Dear colleague,

Carbon dioxide in argon supplies oxygen to a gallium oxide melt by its own dissociation, and the supply rises with temperature without any change of the gas feed. I derive here the oxygen pressure, the pressure of the suboxide Ga$_2$O that goes with it, and the first corrections to both. The result, for weak dissociation and no added oxygen, is
\begin{equation}
p_{\mathrm{O_2}}=\left(\frac{K\,p_{\mathrm{CO_2}}}{2}\right)^{2/3},
\qquad
p_{\mathrm{Ga_2O}}=K_G\left(\frac{K\,p_{\mathrm{CO_2}}}{2}\right)^{-2/3}.
\label{result}
\end{equation}
Every $p_i$ is a partial pressure divided by the standard pressure $P^\circ=1$ bar, and is therefore a pure number. The constants $K$ and $K_G$ belong to the reactions
\begin{equation}
\mathrm{CO_2}\rightleftharpoons \mathrm{CO}+\frac12\,\mathrm{O_2},
\qquad
\mathrm{Ga_2O_3}\rightleftharpoons \mathrm{Ga_2O}+\mathrm{O_2},
\label{reactions}
\end{equation}
written in this direction and with these coefficients.

\textbf{Premises.} First, a batch of gas, fed as a mole fraction $y$ of CO$_2$ and $1-y$ of argon, stands at uniform temperature $T$ and constant total pressure $pP^\circ$ over an excess of gallium oxide. Apart from the exchange with the oxide, the batch is closed: no oxygen is added, and none is lost to the walls. Secondly, the gas is ideal and consists of CO$_2$, CO, O$_2$, Ga$_2$O and inert argon. Thirdly, the oxide is a pure condensed phase of fixed composition Ga$_2$O$_3$, dissolves none of the gas, and has unit activity; the dependence of its chemical potential on pressure is left out. Fourthly, both reactions reach equilibrium.

\textbf{The two equilibrium conditions.} At constant temperature and pressure the Gibbs energy is a minimum with respect to the extent of each reaction. By the Gibbs--Duhem relation, its derivative with respect to an extent is the sum of the chemical potentials of the products minus that of the reactants, each multiplied by its coefficient. For the first reaction this gives
\begin{equation}
\mu_{\mathrm{CO}}+\frac12\mu_{\mathrm{O_2}}-\mu_{\mathrm{CO_2}}=0 .
\end{equation}
In an ideal gas $\mu_i=\mu_i^\circ(T)+RT\ln p_i$. I insert this, collect the standard parts into $\Delta G^\circ=\mu^\circ_{\mathrm{CO}}+\frac12\mu^\circ_{\mathrm{O_2}}-\mu^\circ_{\mathrm{CO_2}}$, and take the exponential:
\begin{equation}
\frac{p_{\mathrm{CO}}\,p_{\mathrm{O_2}}^{1/2}}{p_{\mathrm{CO_2}}}=K,
\qquad K=e^{-\Delta G^\circ/RT}.
\label{K}
\end{equation}
The same steps for the second reaction, with the oxide at unit activity, give
\begin{equation}
p_{\mathrm{Ga_2O}}\,p_{\mathrm{O_2}}=K_G,
\qquad K_G=e^{-\Delta G_G^\circ/RT}.
\label{KG}
\end{equation}
At the melting point the solid and the liquid oxide have equal chemical potentials. The value of $K_G$ there is consequently the same whether the gas touches the crystal or the melt.

\textbf{Counting atoms.} Take one mole of feed. Let $\xi$ moles of CO$_2$ dissociate and let $\eta$ moles of Ga$_2$O form. The amounts in the gas, in moles, are then
\begin{equation}
\begin{array}{ll}
n_{\mathrm{CO_2}}=y-\xi, & n_{\mathrm{CO}}=\xi,\\[2pt]
n_{\mathrm{O_2}}=\xi/2+\eta, & n_{\mathrm{Ga_2O}}=\eta,\\[2pt]
n_{\mathrm{Ar}}=1-y, & N=1+\xi/2+2\eta,
\end{array}
\label{amounts}
\end{equation}
where $N$ is their sum. Each relative partial pressure is $p_i=n_i\,p/N$. Two relations follow. The oxygen line of the list gives
\begin{equation}
p_{\mathrm{O_2}}=\frac12\,p_{\mathrm{CO}}+p_{\mathrm{Ga_2O}},
\label{oxygen}
\end{equation}
which says that each O$_2$ molecule comes either from two dissociated CO$_2$ molecules or from one decomposed formula unit of oxide. The two carbon species together hold $y$ moles, while carbon species and argon together hold one mole. Their joint pressure is therefore $(p_{\mathrm{CO_2}}+p_{\mathrm{CO}})/y$, and the sum of all partial pressures reads
\begin{equation}
\frac{p_{\mathrm{CO_2}}+p_{\mathrm{CO}}}{y}+p_{\mathrm{O_2}}+p_{\mathrm{Ga_2O}}=p .
\label{sum}
\end{equation}

\textbf{One equation for the oxygen pressure.} Write $q$ for $p_{\mathrm{O_2}}$. Equation (\ref{KG}) gives $p_{\mathrm{Ga_2O}}=K_G/q$. Equation (\ref{oxygen}) then gives $p_{\mathrm{CO}}=2(q-K_G/q)$, and equation (\ref{K}) gives $p_{\mathrm{CO_2}}=p_{\mathrm{CO}}\sqrt q/K$. With these, equation (\ref{sum}) contains the single unknown $q$:
\begin{equation}
\frac{2}{y}\left(q-\frac{K_G}{q}\right)\left(1+\frac{\sqrt q}{K}\right)+q+\frac{K_G}{q}=p .
\label{full}
\end{equation}
The pressure of CO must be positive, so $q>\sqrt{K_G}$. In that range the product on the left rises strictly with $q$, and $q+K_G/q$ rises too, because its derivative $1-K_G/q^2$ is positive. At the lower end the left side equals $2\sqrt{K_G}$, and it grows without bound as $q$ increases. Hence there is one solution, and no second one, whenever $2\sqrt{K_G}<p$.

\textbf{The weak-dissociation result.} The simple law follows when two contributions are small. Weak dissociation means $p_{\mathrm{CO}}\ll p_{\mathrm{CO_2}}$, so that the carbon dioxide pressure is nearly that of the feed, $p_{\mathrm{CO_2}}\simeq yp$. A weak oxide source means $p_{\mathrm{Ga_2O}}\ll p_{\mathrm{O_2}}$, so that the oxygen comes from the carbon dioxide. Equation (\ref{oxygen}) then reduces to $p_{\mathrm{CO}}=2p_{\mathrm{O_2}}$, and equation (\ref{K}) becomes
\begin{equation}
K\,p_{\mathrm{CO_2}}=2\,p_{\mathrm{O_2}}\,p_{\mathrm{O_2}}^{1/2}=2\,p_{\mathrm{O_2}}^{3/2}.
\end{equation}
Division by 2 and the power $2/3$ give the first part of equation (\ref{result}). Insertion into equation (\ref{KG}) gives the second part. With the feed value of the carbon dioxide pressure I call the leading oxygen pressure
\begin{equation}
q_0=\left(\frac{K\,y\,p}{2}\right)^{2/3}.
\label{q0}
\end{equation}

The exponent has a direct reading. Dissociation creates CO and O$_2$ together, and each of them opposes further dissociation through the law of mass action. The oxygen pressure therefore grows less than in proportion to the carbon dioxide: doubling $p_{\mathrm{CO_2}}$ multiplies $p_{\mathrm{O_2}}$ by $2^{2/3}$ and divides $p_{\mathrm{Ga_2O}}$ by the same factor.

\textbf{First corrections.} To see what the two approximations cost, I define the numbers
\begin{equation}
a=\frac{K}{\sqrt{q_0}}=\left(\frac{2K^2}{yp}\right)^{1/3},
\qquad
\varepsilon=\frac{K_G}{q_0^2}.
\label{small}
\end{equation}
At leading order $a$ is the ratio $p_{\mathrm{CO}}/p_{\mathrm{CO_2}}$, by equation (\ref{K}), and $\varepsilon$ is the ratio $p_{\mathrm{Ga_2O}}/p_{\mathrm{O_2}}$, by equation (\ref{KG}). Put $q=q_0x$ in equation (\ref{full}) and divide by $p$. Equation (\ref{q0}) is equivalent to $p=2q_0^{3/2}/(Ky)$, from which $q_0/p=ay/2$, and the result is
\begin{equation}
x^{3/2}\left(1-\frac{\varepsilon}{x^2}\right)\left(1+\frac{a}{\sqrt x}\right)
+\frac{ay}{2}\left(x+\frac{\varepsilon}{x}\right)=1 .
\label{scaled}
\end{equation}
For $a=\varepsilon=0$ the solution is $x=1$. The derivative of the left side with respect to $x$ is $3/2$ at that point. Since it is not zero, the implicit function theorem allows an expansion of $x$ in $a$ and $\varepsilon$. To first order equation (\ref{scaled}) reads
\begin{equation}
\frac32(x-1)-\varepsilon+a+\frac{ay}{2}=0,
\end{equation}
and therefore
\begin{equation}
p_{\mathrm{O_2}}\simeq q_0\left\{1+\frac23\left[\varepsilon-a\left(1+\frac y2\right)\right]\right\}.
\label{corrected}
\end{equation}
The two corrections have opposite signs. Oxygen released by the oxide raises the oxygen pressure. Consumption of carbon dioxide lowers it, and so does the dilution of the gas by the additional molecules, which accounts for the term with $y/2$. Since $p_{\mathrm{Ga_2O}}=K_G/p_{\mathrm{O_2}}$, the suboxide pressure has the same relative correction with the opposite sign, to first order.

\textbf{How the supply adjusts to temperature.} Let the reaction enthalpies and entropies be constant over the temperature interval considered. Then
\begin{equation}
\ln K=-\frac{\Delta H}{RT}+\frac{\Delta S}{R},
\qquad
\ln K_G=-\frac{\Delta H_G}{RT}+\frac{\Delta S_G}{R}.
\label{vantHoff}
\end{equation}
At fixed feed and total pressure, the logarithm of equation (\ref{q0}) has the temperature derivative
\begin{equation}
\frac{d\ln p_{\mathrm{O_2}}}{dT}=\frac23\,\frac{\Delta H}{RT^2}.
\label{slopeO}
\end{equation}
For an endothermic dissociation, $\Delta H>0$, hotter gas contains more oxygen. This is the first sense in which the supply adjusts itself. Integration between a cooler temperature $T_c$ and $T$ gives
\begin{equation}
\frac{p_{\mathrm{O_2}}(T)}{p_{\mathrm{O_2}}(T_c)}
=\exp\left[\frac{2\Delta H}{3R}\left(\frac1{T_c}-\frac1T\right)\right].
\label{ratio}
\end{equation}
For the suboxide, $\ln p_{\mathrm{Ga_2O}}=\ln K_G-\ln p_{\mathrm{O_2}}$ yields
\begin{equation}
\frac{d\ln p_{\mathrm{Ga_2O}}}{dT}
=\frac{\Delta H_G-\frac23\Delta H}{RT^2}.
\label{slopeG}
\end{equation}
If you held the oxygen pressure fixed instead, the numerator would be $\Delta H_G$. The carbon dioxide thus removes $\frac23\Delta H$ from the effective enthalpy of suboxide formation. When $\Delta H_G>\frac23\Delta H$, the suboxide pressure still rises on heating, but less steeply than at fixed oxygen pressure.

\textbf{How the supply adjusts to a disturbance.} Now relax the premise of no added oxygen, at fixed $p_{\mathrm{CO_2}}$ and without the oxide source. Let $s$ be the relative pressure that the added oxygen would have if it did not react; a negative $s$ describes oxygen removed by a sink. The balance is $p_{\mathrm{O_2}}=\frac12p_{\mathrm{CO}}+s$. Let $q_0$ here denote the undisturbed value at this $p_{\mathrm{CO_2}}$, and write $p_{\mathrm{O_2}}=q_0x$. Equation (\ref{K}) gives
\begin{equation}
\frac12\,p_{\mathrm{CO}}=\frac{K\,p_{\mathrm{CO_2}}}{2\sqrt{q_0x}}=\frac{q_0^{3/2}}{\sqrt{q_0x}}=\frac{q_0}{\sqrt x},
\end{equation}
so that
\begin{equation}
x-\frac1{\sqrt x}=\frac{s}{q_0}.
\end{equation}
The left side vanishes at $x=1$ and has the slope $3/2$ there. A small disturbance therefore changes the oxygen pressure by $\frac23s$, not by $s$. When a sink removes oxygen, further dissociation replaces one third of the loss. The factor $\frac23$ in front of $\varepsilon$ in equation (\ref{corrected}) has this same origin, with the oxide as the source of the added oxygen.

\textbf{Numerical illustration.} Take 10 percent carbon dioxide in argon at a total pressure of 1 bar, so that $p=1$ and the feed pressure of CO$_2$ is 10 kPa. I treat a model gallium oxide with an assumed melting temperature of 2100 K. For the dissociation of carbon dioxide I assume $\Delta H=$ 280 kJ/mol and $\Delta S=$ 85 J/(mol K). For the decomposition of the molten oxide I assume $\Delta H_G=$ 900 kJ/mol and $\Delta S_G=$ 310 J/(mol K). All numbers below are results of this model.

Equation (\ref{vantHoff}) gives $-\ln K=$ 5.81 and $-\ln K_G=$ 14.3 at the melting temperature. Multiplied by $P^\circ$, the leading pressures of equation (\ref{result}) are 282 Pa of oxygen and 22.8 Pa of Ga$_2$O.

The two small numbers are $a=$ 5.63 percent and $\varepsilon=$ 8.08 percent, both below one tenth. The numerical solution of equation (\ref{full}), which contains both corrections in full, is 286 Pa of oxygen and 22.4 Pa of Ga$_2$O. The oxygen pressure lies 1.6 percent above its leading value: in this model the two corrections largely cancel.

Compare this with pure argon over the same oxide. Without carbon, equation (\ref{oxygen}) becomes $p_{\mathrm{O_2}}=p_{\mathrm{Ga_2O}}$, and equation (\ref{KG}) sets both to $\sqrt{K_G}$, which is 80.0 Pa. The carbon dioxide therefore lowers the suboxide pressure by a factor of 3.57.

The full oxygen and suboxide pressures draw together at the pure-argon value as the carbon dioxide content of the feed falls, whereas the leading pressures cross there and separate again. The plot shows the solution of equation (\ref{full}) and the leading pressures against $y$, at the melting temperature of 2100 K and a total pressure of 1 bar. Towards larger $y$ the full curves approach the leading ones, and the carbon dioxide increasingly suppresses the suboxide.

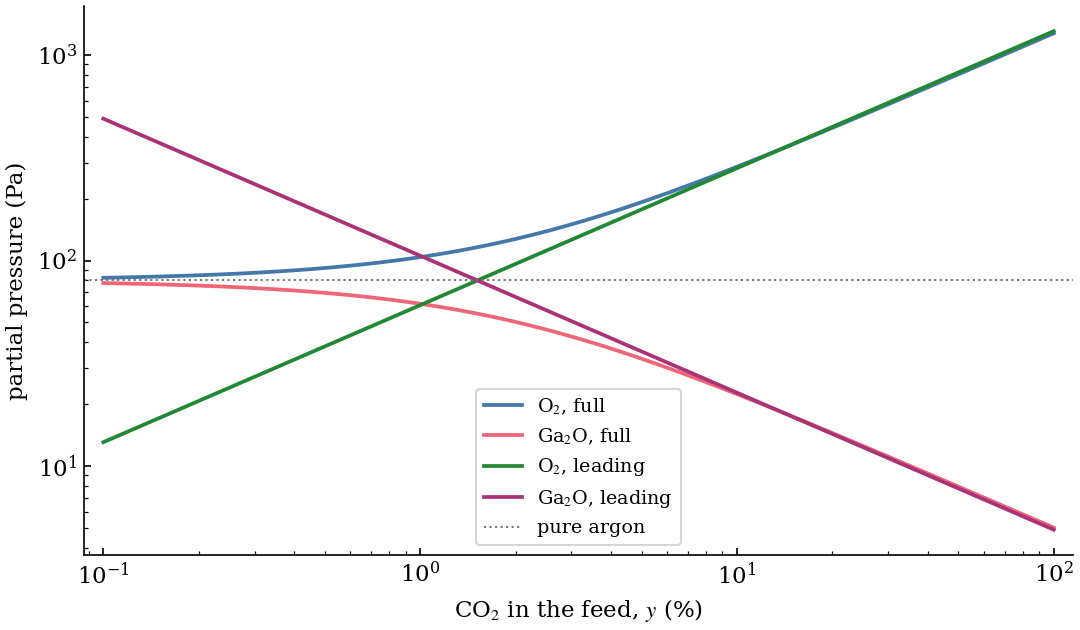

Finally, consider a cooler zone at 1600 K, where gas of the same feed composition and total pressure equilibrates without touching the oxide. Equation (\ref{q0}) gives 9.97 Pa of oxygen there. The leading oxygen pressure at the melt is larger by a factor of 28.2, as equation (\ref{ratio}) requires. One unchanged feed thus gives the melt its oxygen and holds the cooler zone at a lower oxygen pressure.

Yours sincerely